Student: The triangle of an X₃ molecule is equilateral, so its two in-plane rotational constants are equal. Why should rotation join the vibronic components j = +½ and j = −½ of an E′ state?

Lecturer: Because an e′ displacement makes the two constants unequal, and the operator of that displacement joins j = −½ to j = +½. The strength of the coupling is

h₁ = (B/r₀) √(ħ/(3mω)) |dE₀/dk|.

Here m is the mass of one atom, r₀ the distance from the centre to an atom, B = ħ²/(3mr₀²) the in-plane rotational constant as an energy, and ω the angular frequency of the e′ mode. E₀ is the lowest level with j = ±½ in units of ħω, and k is the linear Jahn-Teller parameter.

Student: A formula with k in it means nothing until you fix the Hamiltonian.

Lecturer: Write positions in the plane as z = x + iy. The atoms sit at r₀ζ, with ζ = exp(iθ) and θ = 0, 2π/3, 4π/3. The e′ displacement is δz = cζ*, with c = u exp(iφ), so each atom moves by u. The sums Σζ* and Σζ*² vanish, so this motion contains no translation, no breathing and no rotation.

Its kinetic energy is (3m/2)|dc/dt|². Hence c = ℓq₊, with ℓ = √(ħ/(3mω)) and q± = q₁ ± iq₂ = ρ exp(±iφ). In units of ħω,

H = ½(p₁² + p₂²) + ½ρ² + k(q₋σ₊ + q₊σ₋), with σ₊ = |+⟩⟨−| and σ₋ = |−⟩⟨+|.

The labels + and − are assigned so that the coupling has this form, and the phase of |−⟩ makes k positive. With L = q₁p₂ − q₂p₁ and σz = |+⟩⟨+| − |−⟩⟨−|, the sum j = L + σz/2 is conserved.

Student: And the two components?

Lecturer: With real radial functions,

|+½⟩ = f₀(ρ)|+⟩ + f₁(ρ) exp(iφ)|−⟩.

Reflection q₂ → −q₂ together with the exchange of |+⟩ and |−⟩ leaves H unchanged. It gives the partner

|−½⟩ = f₀(ρ)|−⟩ + f₁(ρ) exp(−iφ)|+⟩

at the same energy. I write ⟨f|g⟩ = 2π∫fgρdρ, so ⟨f₀|f₀⟩ + ⟨f₁|f₁⟩ = 1.

FIRST DERIVATION: MOMENTS OF INERTIA AND THE HELLMANN-FEYNMAN THEOREM

Lecturer: Take φ = 0 first. The atoms move to x = (r₀ + u)cos θ and y = (r₀ − u)sin θ. Since Σcos²θ = Σsin²θ = 3/2, the moments are

Ix = (3/2)m(r₀ − u)² and Iy = (3/2)m(r₀ + u)².

With Bx = ħ²/(2Ix) and By = ħ²/(2Iy), to first order in u/r₀,

Bx = B(1 + 2u/r₀), By = B(1 − 2u/r₀), Bx − By = 4Bu/r₀.

Student: A difference of rotational constants is not yet an operator that changes j.

Lecturer: Let J be the angular momentum without spin, in units of ħ and with body-fixed components, and let J± = Jx ± iJy. The anisotropic part of the rotational energy is

½(Bx − By)(Jx² − Jy²) = ¼(Bx − By)(J₊² + J₋²) = (Bu/r₀)(J₊² + J₋²).

For general φ the long axis of the deformed triangle lies at the angle φ/2. Referred to that axis, J₊² acquires the factor exp(−iφ) and J₋² the factor exp(iφ). So

V = (B/r₀)(cJ₋² + c*J₊²) = (Bℓ/r₀)(q₊J₋² + q₋J₊²).

The operator q₊ raises L, and therefore j, by 1.

Student: But the average of q₊ in |+½⟩ is zero. You have an operator with no mean value.

Lecturer: The diagonal elements vanish, and the off-diagonal one does not:

⟨+½|q₊|−½⟩ = ⟨f₀|ρ|f₁⟩ + ⟨f₁|ρ|f₀⟩ = 2⟨f₀|ρ|f₁⟩.

Now differentiate the energy. By the Hellmann-Feynman theorem,

dE₀/dk = ⟨+½|q₋σ₊ + q₊σ₋|+½⟩ = 2⟨f₀|ρ|f₁⟩.

The two right-hand sides are equal, so ⟨+½|q₊|−½⟩ = dE₀/dk. Projecting V on the doublet gives

V = (Bℓ/r₀)(dE₀/dk)(|+½⟩⟨−½|J₋² + |−½⟩⟨+½|J₊²).

Reversing the sign of |−½⟩ reverses the sign of this coefficient. The parameter h₁ is defined as its modulus, which is the stated formula.

Student: J₋ lowers the projection K, so your first term lowers K by 2.

Lecturer: Body-fixed components obey [Jx, Jy] = −iJz. With that sign J₋ raises K, so the first term raises K by 2 and j by 1.

Student: Then give me |dE₀/dk| in the two limits.

Lecturer: At k = 0 the lowest j = +½ state is the oscillator ground state times |+⟩, with energy 1 and ⟨ρ²⟩ = 1. The coupling leads from it to a normalised state one quantum higher, with matrix element k. Second-order perturbation theory gives E₀ = 1 − k² + O(k⁴), so |dE₀/dk| → 2k at weak coupling.

For strong coupling, the potential matrix has eigenvalues ½ρ² ± kρ, so E₀ ≥ −k²/2. For an upper bound take f₀ = −f₁ = g(ρ − k), where g is a fixed smooth function that vanishes for |ρ − k| > ½. For k ≥ 1 its energy exceeds −k²/2 by at most a constant b, because its radial, centrifugal and harmonic terms all stay bounded.

Student: Bounds on an energy do not bound its slope.

Lecturer: They do for a concave function, and E₀ is concave because it is the lowest level, at fixed j, of a Hamiltonian linear in k. The slope at k lies between the chord slopes over the intervals [k, k + 1] and [k − 1, k]. For k ≥ 2 the bounds place both chord slopes within b + ½ of −k. Hence |dE₀/dk|/k → 1, the strong-coupling limit.

SECOND DERIVATION: CENTRIFUGAL FORCE AND FORCE BALANCE

Student: I want a route that needs neither moments of inertia of a deformed triangle nor the integral ⟨f₀|ρ|f₁⟩.

Lecturer: Let the undeformed triangle turn with in-plane angular velocity w = Ωx + iΩy. The in-plane centrifugal force on an atom at z is (m/2)(|w|²z − w²z*). Its work in the displacement δz = cζ*, summed over the atoms, is

W = (m r₀/2) Re Σ(|w|²ζ* − w*²ζ)cζ* = −(3/2)m r₀ Re(w*²c),

because Σζ*² = 0 and ζζ* = 1. A rotation about z adds a force proportional to z, which does no work here for the same reason.

Student: That is work at fixed angular velocity. Your quantum number is angular momentum.

Lecturer: To first order, the change of the Hamiltonian at fixed angular momentum is minus the change of the kinetic energy at fixed angular velocity, so it is −W. Insert w = ħJ₊/I, with I = (3/2)mr₀²:

−W = (2B/r₀) Re(J₋²c) → (Bℓ/r₀)(q₊J₋² + q₋J₊²).

The arrow replaces classical quantities by operators. No ordering question arises, since q± commute with J±.

Student: You still need the matrix element of q₊.

Lecturer: Use the force on the vibration. With p₊ = p₁ + ip₂,

i[H, p₊] = −q₊ − 2kσ₊.

Between two states of equal energy the matrix element of a commutator with H vanishes. Therefore

⟨+½|q₊|−½⟩ = −2k⟨+½|σ₊|−½⟩ = −2kN, with N = ⟨f₀|f₀⟩.

The elastic force balances the electronic one.

Student: Now you have 2kN instead of |dE₀/dk|. Those are different objects until you prove otherwise.

Lecturer: Raise k by a small δ. The Hamiltonian gains δQ, with Q = q₋σ₊ + q₊σ₋. Let G = p₋σ₊ + p₊σ₋, with p₋ = p₁ − ip₂, and transform with exp(−iδG) on the left and exp(iδG) on the right. To first order in δ this adds iδ[H, G]. The oscillator part of H contributes −δQ, which cancels the gain. The Jahn-Teller part contributes

iδk[Q, G] = −2kδ(1 + σzL).

A unitary transformation leaves the eigenvalues unchanged, so dE₀/dk = −2k⟨1 + σzL⟩. In |+½⟩ the part with |+⟩ has L = 0 and gives 1. The part with |−⟩ has L = 1 and gives 0. Thus

dE₀/dk = −2kN = ⟨+½|q₊|−½⟩,

and the coefficient of V again has modulus h₁ = (Bℓ/r₀)|dE₀/dk|.

Student: Do the limits follow from N as well?

Lecturer: As k → 0, f₁ vanishes and N → 1, which gives 2k. For large k, let s = ½⟨f₀ + f₁|f₀ + f₁⟩ be the weight on the upper potential sheet, where the potential is not negative. Then E₀ ≥ −(1 − s)k²/2. With the trial bound E₀ ≤ −k²/2 + b this gives s ≤ 2b/k², so f₀ + f₁ → 0 in norm. The two components acquire equal weight, N → ½, and 2kN approaches k in ratio.

A NUMBER FOR A MODEL OF H₃

Student: Put numbers in for the 3p E′ state of H₃.

Lecturer: I will use a model X₃ of that kind, with m = 1.008 amu. Its assumed parameters are r₀ = 0.5 Å, ħω = 0.3 eV and k = 0.4. Then B = 5.53 meV and ℓ = 6.79 pm.

For E₀, write q₊ = a† + d, where a† creates a quantum with L = +1 and d removes one with L = −1. The j = +½ states then form a chain n = 0, 1, 2, … with diagonal elements n + 1. The elements from n = 2s to 2s + 1 and from 2s + 1 to 2s + 2, with s now an integer from 0, are both k√(s + 1). Diagonalising the first 60 states and taking a central difference in k with step 0.001 gives |dE₀/dk| = 0.702, between k and 2k. The result is

h₁ = 0.527 meV, or h₁/B = 0.0954.

These values belong to the model.

The full h₁ leaves the weak-coupling line, with |dE₀/dk| = 2k, as k grows and bends towards the strong-coupling line, with |dE₀/dk| = k. The three curves show h₁ against k, with m = 1.008 amu, r₀ = 0.5 Å and ħω = 0.3 eV held fixed. The vertical line marks the model's k = 0.4, where the full result lies between the two limits.

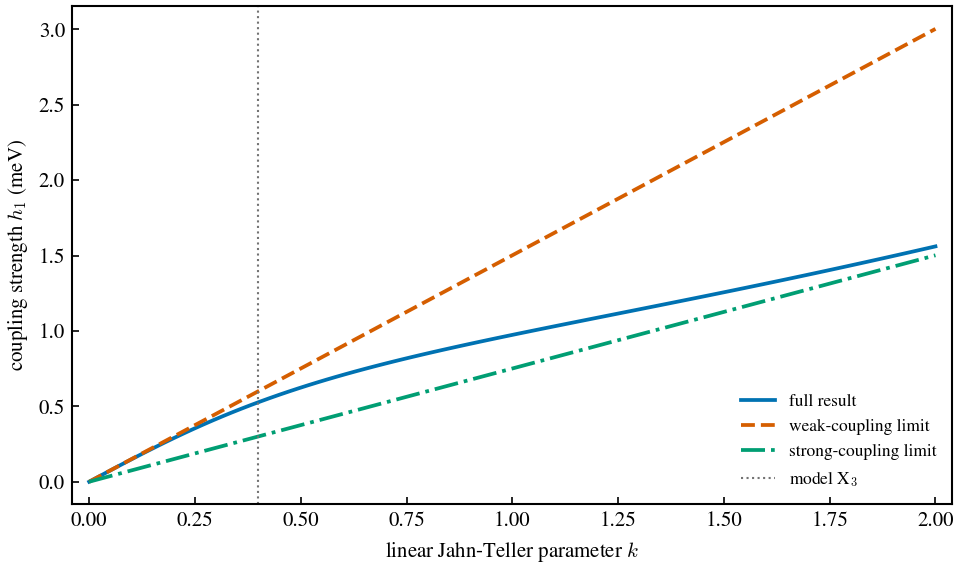

WHAT EACH ROUTE ASSUMES

Student: Which premises do the routes share?

Lecturer: Both take an isolated E′ pair, one harmonic e′ mode and linear Jahn-Teller coupling. Both leave out in-plane electronic angular momentum, keep the rotational energy to first order in u/r₀, and project it on the j = ±½ doublet, which is first-order perturbation theory in V. Both use the reflected partner state, and both strong-coupling limits use the same trial function.

Student: And separately?

Lecturer: The first route assumes that the rotational energy is that of a rigid top with the instantaneous moments of inertia. It then uses the Hellmann-Feynman theorem and, for the strong limit, the concavity of E₀.

The second route assumes classical centrifugal forces on the undeformed triangle, carried over to operators at fixed angular momentum. It then uses the vanishing of a commutator with H between states of equal energy, and first-order perturbation theory after a unitary transformation. It obtains the limits from the weight N.